Dear colleague,

your film is described here as a collection of independent switching units, called hysterons, and the task is to recover their distribution from reversal curves. The field $E$ is uniform and positive along the positive polarization direction. Each hysteron has output $+1$ or $-1$. It drops to $-1$ when the falling field reaches $a$ and returns to $+1$ when the rising field reaches $b$, with $a<b$. Its thresholds depend neither on the sweep rate nor on the other hysterons.

\section*{Problem 1: one hysteron on one curve}

The field starts above $b$, falls to the reversal field $E_r$, and then rises to $E\ge E_r$. For which thresholds is the final output $-1$?

\textbf{Solution.} The start sets the output to $+1$. The descent changes it to $-1$ if $a>E_r$. The following rise restores $+1$ if $b<E$. The output is therefore $-1$ if both $a>E_r$ and $b>E$ hold, and $+1$ otherwise. With the step function $\Theta$,
\begin{equation}
s(a,b;E_r,E)=1-2\,\Theta(a-E_r)\,\Theta(b-E).
\end{equation}
Thresholds lying exactly at $E_r$ or $E$ carry no weight once the distribution is continuous, so their assignment is immaterial.

\section*{Problem 2: the whole film}

Let $\rho(a,b)$ be a continuous, integrable density on $a<b$, normalized so that the hysteron polarization is the integral of $\rho$ times the output. Find the polarization $P(E_r,E)$ on a curve that starts from positive saturation.

\textbf{Solution.} In positive saturation every output is $+1$, so the polarization is
\begin{equation}
P_s=\int\!\!\int_{a<b}\rho(a,b)\,da\,db .
\end{equation}
Each hysteron left at $-1$ lowers this sum by twice its weight. By Problem 1 these hysterons have $b>E$ and $a>E_r$. Since also $a<b$, and since $b>E\ge E_r$, the range of $a$ runs from $E_r$ to $b$:
\begin{equation}
P(E_r,E)=P_s-2\int_E^\infty db\int_{E_r}^{b}da\,\rho(a,b).
\end{equation}
For $E\to\infty$ the integral vanishes and the curve returns to $P_s$, as it must.

\section*{Problem 3: from the curves to the density}

Invert the last relation for $E>E_r$.

\textbf{Solution.} Differentiate first along the rising curve, at fixed $E_r$. The field $E$ enters as the lower limit of the outer integral, so
\begin{equation}
\frac{\partial P}{\partial E}=2\int_{E_r}^{E}\rho(a,E)\,da .
\end{equation}
This slope counts the hysterons that switch up at $E$ and had been switched down before. Now change the reversal field at fixed $E$. It enters as a lower limit, which supplies a minus sign:
\begin{equation}
\frac{\partial^2P}{\partial E_r\,\partial E}=-2\rho(E_r,E).
\end{equation}
Hence
\begin{equation}
\rho(E_r,E)=-\frac12\,\frac{\partial^2P(E_r,E)}{\partial E_r\,\partial E},\qquad E>E_r .
\end{equation}
The factor 2 is the change of output from $-1$ to $+1$. The sign also has a direct meaning: a higher reversal field leaves fewer hysterons to switch back, so for positive $\rho$ the slope of the rising curve decreases with $E_r$. Because every hysteron has $b>a$, the half-plane $E>E_r$ covers the complete density.

\section*{Problem 4: a density that reaches the diagonal}

Measure fields in a common unit and let $\rho=a\,e^{-b}$ for $0<a<b$, with $\rho=0$ elsewhere. Calculate the curves for $0<E_r<E$ and recover the density.

\textbf{Solution.} The total weight is $\int_0^\infty (b^2/2)e^{-b}\,db=1$, so $P_s=1$. The inner integral in Problem 2 is $(b^2-E_r^2)e^{-b}/2$, and the outer one gives
\begin{equation}
P(E_r,E)=1-\left(E^2+2E+2-E_r^2\right)e^{-E}.
\end{equation}
Its slope along the curve is
\begin{equation}
\frac{\partial P}{\partial E}=\left(E^2-E_r^2\right)e^{-E}.
\end{equation}
A derivative with respect to $E_r$ gives $-2E_re^{-E}$. Multiplication by $-1/2$ returns $E_re^{-E}$, which is $\rho$ at $a=E_r$, $b=E$. The moving boundary $a=b$ leaves no extra term.

\section*{Problem 5: currents and finite steps}

You record the current density $j$ while the field rises at the constant rate $r=dE/dt$, the same on all curves. Besides the hysterons, the film has a reversible polarization $P_{\rm rev}(E)$ and a leakage current $j_{\rm L}(E)$, both functions of $E$ alone. Express $\rho$ through $j$. Then find the hysteron weight in a rectangle of thresholds from four polarization readings.

\textbf{Solution.} Count the current as positive when it raises the electric displacement $\varepsilon_0E+P+P_{\rm rev}$. Then
\begin{equation}
j(E_r,E)=r\frac{\partial P}{\partial E}
+r\frac{d}{dE}\left[\varepsilon_0E+P_{\rm rev}(E)\right]+j_{\rm L}(E).
\end{equation}
The last two terms do not contain $E_r$. A derivative at fixed $E$ removes them:
\begin{equation}
\rho(E_r,E)=-\frac{1}{2r}\,\frac{\partial j(E_r,E)}{\partial E_r}.
\end{equation}

For the rectangle $E_{r1}<a<E_{r2}$, $E_1<b<E_2$, with $E_1>E_{r2}$, integrate the result of Problem 3 over both variables:
\begin{equation}
\begin{split}
W=-\frac12\big[&P(E_{r2},E_2)-P(E_{r2},E_1)\\
&-P(E_{r1},E_2)+P(E_{r1},E_1)\big].
\end{split}
\end{equation}
A constant added to one entire curve cancels here, since each curve enters as a difference of two readings. An added function of $E$ alone cancels between the two curves. Thus neither an unknown zero of polarization on each curve nor the reversible part changes $W$.

\section*{Problem 6: reversal curves of a model SrBi$_2$Ta$_2$O$_9$ film}

Represent the SrBi$_2$Ta$_2$O$_9$ thin film by a model with assumed saturation polarization $P_s=$ 0.1 C/m$^2$, assumed central switching field $E_c=$ 50 kV/cm and assumed half-range $w=$ 30 kV/cm. The numbers below are results of this model, not measured properties of the material. With
\begin{equation}
x=\frac{E_r+E_c}{w},\qquad y=\frac{E-E_c}{w},
\end{equation}
let the density at $a=E_r$, $b=E$ be
\begin{equation}
\rho=\frac{P_s}{w^2}\cos^2\frac{\pi x}{2}\,\cos^2\frac{\pi y}{2},
\qquad |x|<1,\ |y|<1,
\end{equation}
and zero elsewhere. Find the reversal curves in this range.

\textbf{Solution.} As $w<E_c$, every hysteron has $a<0<b$, and the condition $a<b$ holds throughout. The double integral of Problem 2 separates into two equal functions,
\begin{equation}
S(x)=\int_x^1\cos^2\frac{\pi t}{2}\,dt
=\frac12\left[1-x-\frac{\sin(\pi x)}{\pi}\right],
\end{equation}
so that
\begin{equation}
P=P_s\left[1-2S(x)S(y)\right].
\end{equation}
Since $S(-1)=1$, the density is correctly normalized to $P_s$. From $S'(x)=-\cos^2(\pi x/2)$, the mixed derivative of $P$ with respect to $E_r$ and $E$ is $-2\rho$, as Problem 3 requires. The density peaks at $E_r=-E_c$, $E=E_c$, with
\begin{equation}
\rho_0=\frac{P_s}{w^2}.
\end{equation}
One C/m$^2$ per (V/m)$^2$ equals one C/V$^2$, and the model gives $\rho_0=$ 11.1 fC/V$^2$.

\section*{Problem 7: reading the density of the model film}

Use a field step $\Delta=$ 10 kV/cm in both directions, centred on the peak. Obtain the density from four polarizations, and from two currents at $E=E_c$ with $r=$ 1000 kV/(cm\,s). Which step limits the relative shortfall of the four-point value to 0.01?

\textbf{Solution.} The curves of Problem 6 give these polarizations in C/m$^2$:

\begin{center}
\begin{tabular}{lcc}
Reversal field & $E=$ 45 kV/cm & $E=$ 55 kV/cm\\
\hline
$-$55 kV/cm & 0.01211 & 0.05531\\
$-$45 kV/cm & 0.05531 & 0.07727
\end{tabular}
\end{center}

The rectangle formula yields $W=$ 0.01062 C/m$^2$. Division by $\Delta^2$ gives the mean density in the cell, 10.6 fC/V$^2$. This is 4.46 percent below $\rho_0$, because the cell averages the peak with its flanks.

For the current route, the hysteron part at $E=E_c$ is
\begin{equation}
j_{\rm h}=\frac{2rP_s}{w}\,S(x).
\end{equation}
It equals 4.42 A/m$^2$ on the curve with the lower reversal field and 2.25 A/m$^2$ on the other. The remaining current terms of Problem 5 cancel in the difference. With $\partial j/\partial E_r$ replaced by the difference quotient, the density is 10.9 fC/V$^2$, which is 2.25 percent below $\rho_0$.

Both shortfalls follow from one function. Put $q=\Delta/(2w)$, so the two reversal fields lie at $x=\mp q$. Then
\begin{equation}
S(-q)-S(q)=2q\,\kappa(q),\qquad
\kappa(q)=\frac12\left[1+\frac{\sin(\pi q)}{\pi q}\right].
\end{equation}
The four-point density contains this difference twice, the current density estimate once:
\begin{equation}
\frac{W}{\Delta^2}=\rho_0\,\kappa^2,\qquad
-\frac{j_2-j_1}{2r\Delta}=\rho_0\,\kappa .
\end{equation}
Here $j_1$ and $j_2$ belong to the lower and the higher reversal field. The four-point value averages over both thresholds; the current at one field averages over $a$ alone.

To choose the step, note that $z\cos z-\sin z$ vanishes at $z=0$ and has derivative $-z\sin z<0$ for $0<z<\pi$. Therefore $\sin z/z$ decreases in this interval, and $\kappa$ decreases for $0<q<1$. The equation $\kappa^2=1-\eta$, with $\eta=$ 0.01 the permitted shortfall, thus has a single root there, $q=$ 0.0782. The corresponding largest step is
\begin{equation}
\Delta_{\max}=2wq .
\end{equation}
For the model film this is 4.69 kV/cm. Steps up to this size, centred on the peak, keep the four-point density within the required shortfall.

The plot below shows the relative shortfall of both density estimates from $\rho_0$ against the field step $\Delta$, for cells centred on the peak and $w=$ 30 kV/cm. Both shortfalls grow with the step, and that of the two-current estimate stays at about half that of the four-point value. The four-point curve crosses the permitted shortfall at $\Delta_{\max}$, while the two-current curve is still below it there.

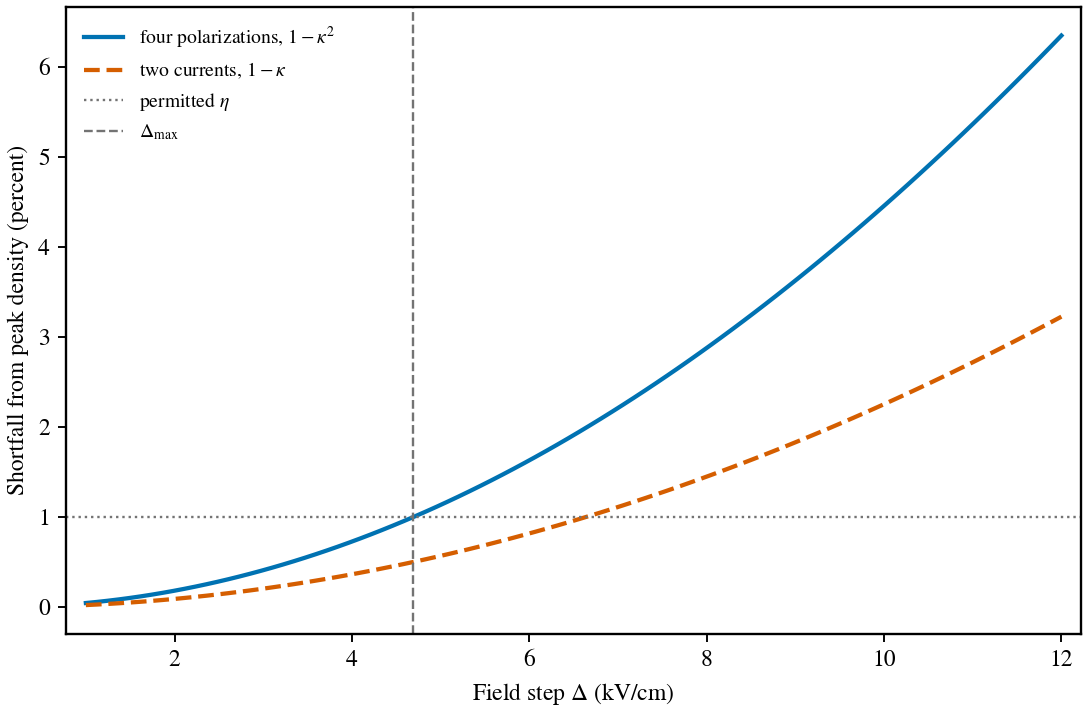

